Weisz limit on ionosorption in depletion: Cl on lightly doped n-type Si(111)

PROBLEM

Chlorine is adsorbed on the (111) face of an n-type silicon crystal with uniform donor density N_D = 10¹⁵ cm⁻³, at T = 300 K. Each Cl atom is modelled as an acceptor that is either neutral or holds one electron taken from the crystal (ionosorption). N_t is the number of Cl atoms per unit area and N the number of charged ones per unit area.

Compiled values for Si at 300 K:
• band gap E_g = 1.12 eV (Wing 2021)
• static dielectric constant ε_r = 11.7 (Ioffe Institute)

Assumed parameters of the model:
• Cl acceptor level E_A, with E_C − E_A = 0.60 eV at the surface (E_C is the conduction band edge, E_V the valence band edge)
• density of adsorption sites N_s = 8 × 10¹⁴ cm⁻², which defines one monolayer (ML)
• effective densities of states N_C = 3 × 10¹⁹ cm⁻³ and N_V = 10¹⁹ cm⁻³

All results below rest on these parameters and are those of the model.

Premises:
P1. The crystal fills the half-space x > 0. Its donors are immobile and fully ionised. Electrons and holes obey Boltzmann statistics.
P2. The charge of the adsorbates is a uniform sheet at x = 0. There are no other surface states, no dipole layer and no field outside the crystal.
P3. E_A keeps a fixed distance from the band edges at the surface. Neutral and charged Cl have equal statistical weights, and the adsorbates interact through the band bending alone.
P4. Adsorbates and crystal share one Fermi level E_F. The total coverage is fixed, with N_t ≤ N_s.

Tasks:
(a) Find the bulk carrier densities and the position of E_A relative to E_F before any charge is transferred.
(b) Derive the relation between N and the band bending V_s in the depletion approximation.
(c) Keep the mobile carriers and find the condition under which the result of (b) is an upper bound on N.
(d) Find an upper limit V_max on the band bending that the acceptor level allows, and the limit N_max on the charged coverage.
(e) Solve for V_s and N at total coverages from 10⁻⁵ ML to 1 ML.
(f) Obtain the balance from the energy of charge transfer.
(g) Repeat (d) for N_D = 10¹⁶, 10¹⁷ and 10¹⁸ cm⁻³. For which dopings does the limit lie between 0.001 and 0.01 ML?
(h) At the original doping, find the deepest acceptor level for which the bound of (c) holds under a full monolayer.

SOLUTION

Conventions. q > 0 is the elementary charge, k the Boltzmann constant and ε = ε_r ε₀ the permittivity. The electrostatic potential φ(x) is zero in the bulk. Put V(x) = −φ(x), so that electron levels at depth x are raised by qV(x). The band bending is V_s = V(0), positive for upward bending. A prime denotes d/dx. Coverages in ML are θ = N/N_s and θ_t = N_t/N_s.

Constants used throughout:

q = 1.602 × 10⁻¹⁹ C
kT = 0.02585 eV
ε = 11.7 × 8.854 × 10⁻¹⁴ C V⁻¹ cm⁻¹ = 1.036 × 10⁻¹² C V⁻¹ cm⁻¹

(a) Bulk and flat bands

The bulk electron and hole densities n_b and p_b satisfy neutrality and the law of mass action:

n_b − p_b = N_D,
n_b p_b = n_i² = N_C N_V exp(−E_g/kT).

The second relation gives n_i = 6.78 × 10⁹ cm⁻³. Eliminating p_b and taking the positive root,

n_b = N_D/2 + √(N_D²/4 + n_i²) = 1.00 × 10¹⁵ cm⁻³,
p_b = n_i²/n_b = 4.59 × 10⁴ cm⁻³.

In the bulk the Fermi level lies below the conduction band edge by

ξ = kT ln(N_C/n_b) = 0.02585 eV × 10.31 = 0.267 eV.

Let Δ be the value of E_F − E_A for flat bands:

Δ = (E_C − E_A) − ξ = 0.60 eV − 0.267 eV = 0.333 eV.

Since Δ > 0, an electron lowers its energy by passing from the Fermi level to a Cl atom on the uncharged surface.

(b) Depletion approximation

With local carrier densities n and p, the charge density in the crystal is ρ = q(N_D − n + p). Poisson's equation φ″ = −ρ/ε becomes

V″ = (q/ε)(N_D − n + p).   (1)

The x component of the field is −φ′ = V′. The sheet carries the charge −qN per unit area and the outside field is zero (P2), so Gauss's law gives

εV′(0) = −qN.   (2)

In the depletion approximation, n = p = 0 in a layer 0 < x < W, and the crystal is neutral and free of field beyond it. Integrate (1) twice with V(W) = 0 and V′(W) = 0:

V′(x) = −(qN_D/ε)(W − x),
V(x) = (qN_D/2ε)(W − x)².

The first line with (2) gives N = N_D W: each charged Cl atom is balanced by one uncompensated donor in the layer. The second line at x = 0 gives

V_s = qN_D W²/(2ε) = qN²/(2εN_D).

Solve for N and call the result N_W, the Weisz expression:

N_W(V_s) = √(2εN_D V_s/q).   (3)

Units under the root: (C V⁻¹ cm⁻¹)(cm⁻³)(V)/C = cm⁻⁴, so N_W is in cm⁻².

The band bending grows as N², because both the transferred charge and the depth from which it is drawn are proportional to N.

(c) Mobile carriers: (3) as an upper bound

Put u = qV/kT. By P1,

n = n_b exp(−u),   p = p_b exp(u).

With N_D = n_b − p_b the source term of (1) is

N_D − n + p = n_b[1 − exp(−u)] + p_b[exp(u) − 1],

which has the sign of u. Thus V″ has the sign of V, and a solution that vanishes in the bulk is monotonic and keeps one sign. By (2), V′(0) < 0, so V falls from V_s > 0 to zero.

Multiply (1) by V′ and integrate from the bulk, where V = V′ = 0, to the surface:

½V′(0)² = (q/ε) ∫ (N_D − n + p) dV, with V running from 0 to V_s.

With u_s = qV_s/kT the integral equals

N_D V_s − (kT/q) n_b[1 − exp(−u_s)] + (kT/q) p_b[exp(u_s) − 1].

Introduce the hole density at the surface, p_s = p_b exp(u_s). Then p_b[exp(u_s) − 1] = p_s[1 − exp(−u_s)], and the last two terms combine. By (2), N² = ε²V′(0)²/q². Write N_sc(V_s) for the value of N that the space charge balances at the band bending V_s:

N_sc² = (2ε/q){N_D V_s − (kT/q)[1 − exp(−u_s)](n_b − p_s)}.   (4)

Two properties follow.

First, the integrand is positive for V > 0, so N_sc rises monotonically from zero as V_s grows.

Second, the first term of (4) is N_W², and the factor 1 − exp(−u_s) is positive. The sign of N_W² − N_sc² is therefore that of n_b − p_s. The densities p_s and n_b are equal at the band bending V_inv, taken here as the onset of strong inversion. Hence

N_sc(V_s) ≤ N_W(V_s) for 0 ≤ V_s ≤ V_inv = (kT/q) ln(n_b/p_b),   (5)

with equality at both ends of the range. In this range the electrons left in the layer outnumber the holes gained there, counted with the weight dV of the integral above, and the layer balances less charge than (3) states.

For the given crystal,

V_inv = 0.02585 V × 23.80 = 0.615 V.

(d) Largest band bending and the Weisz limit

The acceptor level rises with the bands (P3), so E_A − E_F = qV_s − Δ. The charged fraction is the Fermi function

f(V_s) = 1/{1 + exp[(qV_s − Δ)/kT]}.   (6)

Equilibrium requires the adsorbates to hold the charge that the space charge balances:

N = N_t f(V_s) = N_sc(V_s).   (7)

As V_s grows, N_t f falls from a positive value towards zero while N_sc rises from zero. Equation (7) therefore has a single root, and this root moves to larger V_s when N_t or Δ is increased. Inverting (6) with f = N/N_t gives

qV_s = Δ + kT ln(N_t/N − 1).   (8)

Step 1: alignment of the level with E_F. The level reaches the Fermi level, and f = 1/2, at

V_0 = Δ/q = 0.333 V.

This is below V_inv, so (5) applies. As long as at least half of the Cl atoms are charged, V_s ≤ V_0 and N cannot exceed

N_0 = N_W(V_0) = √(2εN_D Δ)/q.   (9)

The factor common to all evaluations of (3) at this doping is

2εN_D/q = 2 × (1.036 × 10⁻¹² C V⁻¹ cm⁻¹) × (10¹⁵ cm⁻³)/(1.602 × 10⁻¹⁹ C) = 1.293 × 10²² V⁻¹ cm⁻⁴.

Hence

N_0 = √(1.293 × 10²² V⁻¹ cm⁻⁴ × 0.333 V) = 6.57 × 10¹⁰ cm⁻²,

or 8.21 × 10⁻⁵ ML.

Step 2: larger coverages. The conditions f ≥ 1/2 and N ≤ N_0 together imply N_t ≤ 2N_0. Above the total coverage 2N_0/N_s = 1.64 × 10⁻⁴ ML, fewer than half of the atoms are charged. The logarithm in (8) is then positive and the level lies above E_F. A limit valid up to a full monolayer has to include this term.

Define V_max as the band bending at which a full monolayer would hold the charge N_0, that is N_s f(V_max) = N_0:

qV_max = Δ + kT ln(N_s/N_0 − 1).   (10)

Numerically,

V_max = 0.333 V + 0.02585 V × 9.408 = 0.577 V.

Two conditions make this an upper limit:

(i) N_sc(V_max) > N_0,
(ii) V_max ≤ V_inv.

At V_max the surface hole density is p_s = 2.24 × 10¹⁴ cm⁻³, and (4) gives N_sc(V_max) = 8.48 × 10¹⁰ cm⁻². This exceeds N_0, so (i) is met. The value of V_max is below V_inv = 0.615 V, so (ii) is met.

For any N_t ≤ N_s, condition (i) gives

N_t f(V_max) ≤ N_0 < N_sc(V_max).

At V_max the falling side of (7) is already below the rising side, so the root satisfies V_s < V_max. Monotonicity of N_sc, and then (5) with condition (ii), give

N = N_sc(V_s) < N_sc(V_max) ≤ N_W(V_max).

This is the Weisz limit, valid under P1 to P4 with (i) and (ii):

N < N_max = √(2εN_D V_max/q).   (11)

Step 3: numbers.

N_max = √(1.293 × 10²² V⁻¹ cm⁻⁴ × 0.577 V) = 8.64 × 10¹⁰ cm⁻²,

θ_max = N_max/N_s = (8.64 × 10¹⁰ cm⁻²)/(8 × 10¹⁴ cm⁻²) = 1.08 × 10⁻⁴ ML.

The depletion layer that belongs to this charge has the width

W = N_max/N_D = 864 nm,

and by (2) the magnitude of the field just inside the surface is

qN_max/ε = 1.34 × 10⁴ V/cm.

The field points from the positive donors towards the negative Cl sheet and drives conduction electrons into the bulk.

(e) Self-consistent charge

For a full monolayer, N_t = N_s, iterate between (4) and (8), starting from V_max.

Start: V_s = 0.5767 V, and (4) gives N = 8.484 × 10¹⁰ cm⁻².
Next: (8) gives V_s = 0.5701 V, and (4) gives N = 8.424 × 10¹⁰ cm⁻².

The numerical root of (7) is V_s = 0.5703 V with N = 8.425 × 10¹⁰ cm⁻². One iteration reproduces both to within one part in a thousand.

Roots of (7) for the whole range of coverages:

θ_t (ML) | V_s (V) | N (cm⁻²) | f = N/N_t | N/N_max
10⁻⁵ | 0.018 | 8.00 × 10⁹ | 1.00 | 0.093
10⁻⁴ | 0.305 | 6.01 × 10¹⁰ | 0.751 | 0.696
0.001 | 0.394 | 6.90 × 10¹⁰ | 0.0863 | 0.800
0.01 | 0.454 | 7.44 × 10¹⁰ | 0.00930 | 0.862
0.1 | 0.512 | 7.93 × 10¹⁰ | 9.92 × 10⁻⁴ | 0.919
1 | 0.570 | 8.43 × 10¹⁰ | 1.05 × 10⁻⁴ | 0.976

In the first row the level lies 12.2 kT below E_F and nearly every atom is charged, so N is set by the supply of Cl. In the second row more than half of the atoms are still charged, and N is below N_0, as step 1 requires.

From the third row on, the level lies above E_F and the coverage enters V_s through the logarithm in (8). Between 0.001 ML and 1 ML the charged density grows by a factor of 1.22, while the total coverage spans three decades.

The charged density N that solves (7) is plotted against the total coverage θ_t for N_D = 10¹⁵ cm⁻³, T = 300 K and E_C − E_A = 0.60 eV. It follows the supply of Cl at low coverage and levels off near θ_t = 2N_0/N_s = 1.64 × 10⁻⁴ ML. Beyond this knee it rises only logarithmically, passing N_0 but staying below N_max up to a full monolayer.

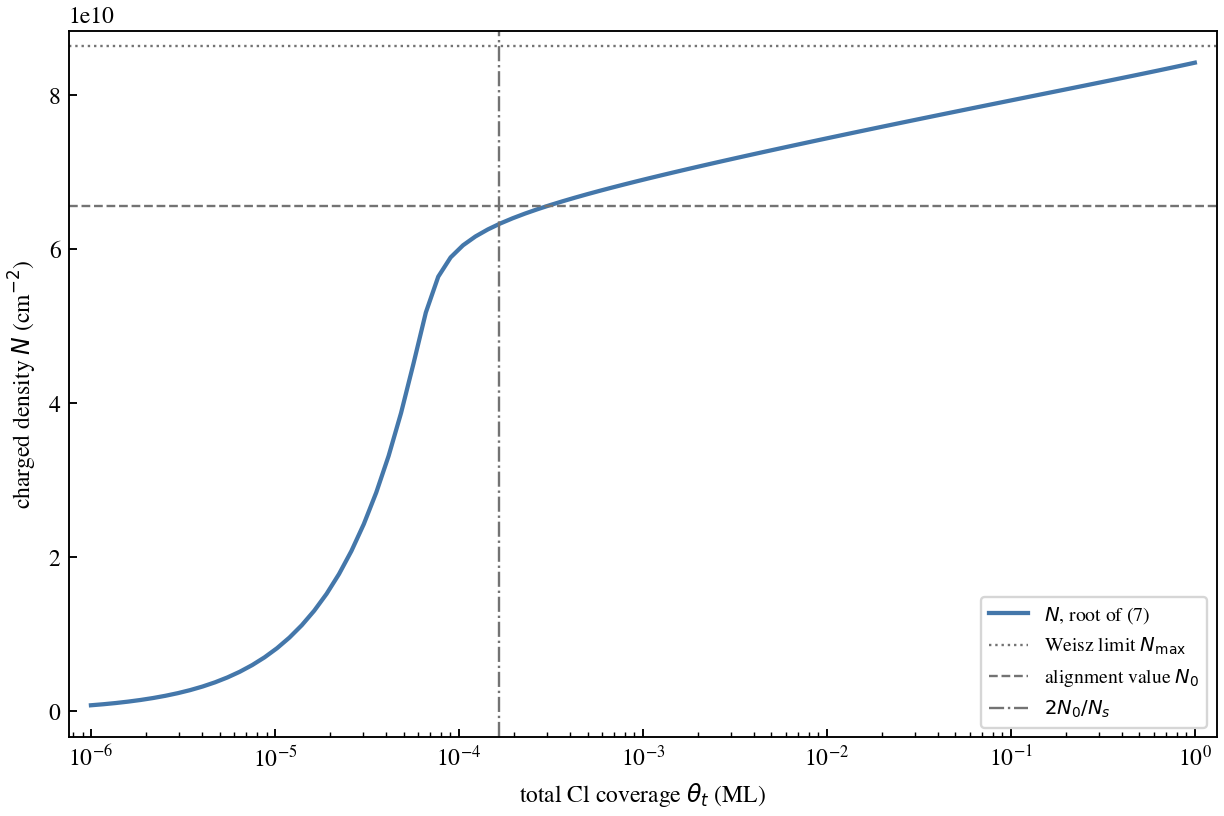

Under a full monolayer one Cl atom in 9500 is charged. The level then lies 0.237 eV above E_F. The charged density is 1.28 times the alignment value N_0 and 97.6 % of N_max.

(f) Energy of charge transfer

Work in the depletion approximation. When N electrons per unit area have been transferred, moving one more from the Fermi level to a Cl atom costs

E_A − E_F = qV_s − Δ = q²N²/(2εN_D) − Δ.

Integration from 0 to N gives the energy per unit area

U(N) = −NΔ + q²N³/(6εN_D).   (12)

The second term is the energy stored in the field. With V′ from (b) and W = N/N_D,

(ε/2) ∫ V′² dx = q²N_D²W³/(6ε) = q²N³/(6εN_D), with x running from 0 to W.

The gain is linear in N and the cost is cubic, so U has a minimum. Setting dU/dN = 0 gives N² = 2εN_D Δ/q², which is N = N_0 of (9). At the minimum the field energy is N_0Δ/3, and

U(N_0) = −(2/3)N_0Δ = −1.46 × 10¹⁰ eV/cm².

The first electron gains Δ = 0.333 eV and the last gains nothing. The mean gain is 2Δ/3 = 0.222 eV per charged atom.

Now add the entropy of placing N electrons on N_t atoms. By Stirling's formula it is, per unit area,

S = −k[N ln(N/N_t) + (N_t − N) ln(1 − N/N_t)],

dS/dN = k ln(N_t/N − 1).

The free energy U − TS is stationary where

qV_s − Δ − kT ln(N_t/N − 1) = 0,

which is (8). For N < N_t/2 the entropy grows with N and drives the transfer beyond the minimum of U. The difference V_max − V_0 = 0.243 V is thus the entropic part of the allowed band bending.

(g) Dependence on doping

Keep P1 to P4, the temperature and all assumed parameters. For each N_D recompute n_b, p_b and Δ as in (a), then V_inv from (5), N_0 from (9), V_max from (10) and N_max from (11).

N_D (cm⁻³) | Δ (eV) | V_max (V) | V_inv (V) | N_max (cm⁻²) | θ_max (ML)
10¹⁵ | 0.333 | 0.577 | 0.615 | 8.64 × 10¹⁰ | 1.08 × 10⁻⁴
10¹⁶ | 0.393 | 0.604 | 0.734 | 2.80 × 10¹¹ | 3.49 × 10⁻⁴
10¹⁷ | 0.453 | 0.632 | 0.853 | 9.04 × 10¹¹ | 0.00113
10¹⁸ | 0.512 | 0.660 | 0.973 | 2.92 × 10¹² | 0.00365

Conditions (i) and (ii) are met in each row.

Raising N_D moves E_F towards E_C and increases Δ. It also increases N_0 and so reduces the logarithm in (10). The two changes partly cancel in V_max. From the first row to the last, N_max grows by a factor of 33.8. Of this, √N_D supplies 31.6 and √V_max supplies 1.07.

The limit lies between 0.001 and 0.01 ML for N_D = 10¹⁷ and 10¹⁸ cm⁻³. For the two lighter dopings it lies below 0.001 ML.

(h) Deepest level for which the bound holds

Return to N_D = 10¹⁵ cm⁻³. The bound (5) holds up to V_s = V_inv, where N_sc and N_W coincide at

N_inv = √(2εN_D V_inv/q) = 8.92 × 10¹⁰ cm⁻²,

or 1.12 × 10⁻⁴ ML. Since N_sc is monotonic, no state of this crystal with p_s ≤ n_b balances more charge, whatever the position of the level. A charged coverage of 0.001 ML would need, by (3), a band bending of 49.5 V, which is outside the range of (5).

The root of (7) grows with Δ. For a full monolayer it reaches V_inv when (8) is satisfied with V_s = V_inv, N = N_inv and N_t = N_s. Using E_C − E_A = Δ + ξ, the depth of the level is then

E_C − E_A = ξ + qV_inv − kT ln(N_s/N_inv − 1)
= 0.267 eV + 0.615 eV − 0.235 eV
= 0.647 eV.

For levels down to this depth, which include the assumed 0.60 eV, N ≤ N_W(V_s) at every coverage up to a monolayer.

For a deeper level under a full monolayer, p_s exceeds n_b and the second term of (4) adds to the first. Take an assumed depth E_C − E_A = 0.80 eV. The root of (7) is then

V_s = 0.743 V,   p_s = 1.42 × 10¹⁷ cm⁻³,   N = 2.38 × 10¹¹ cm⁻².

At the same band bending (3) gives N_W = 9.80 × 10¹⁰ cm⁻², so N is 2.43 times the Weisz value. The additional electrons come from the valence band, and the holes they leave form an inversion layer that balances the additional charge on the chlorine.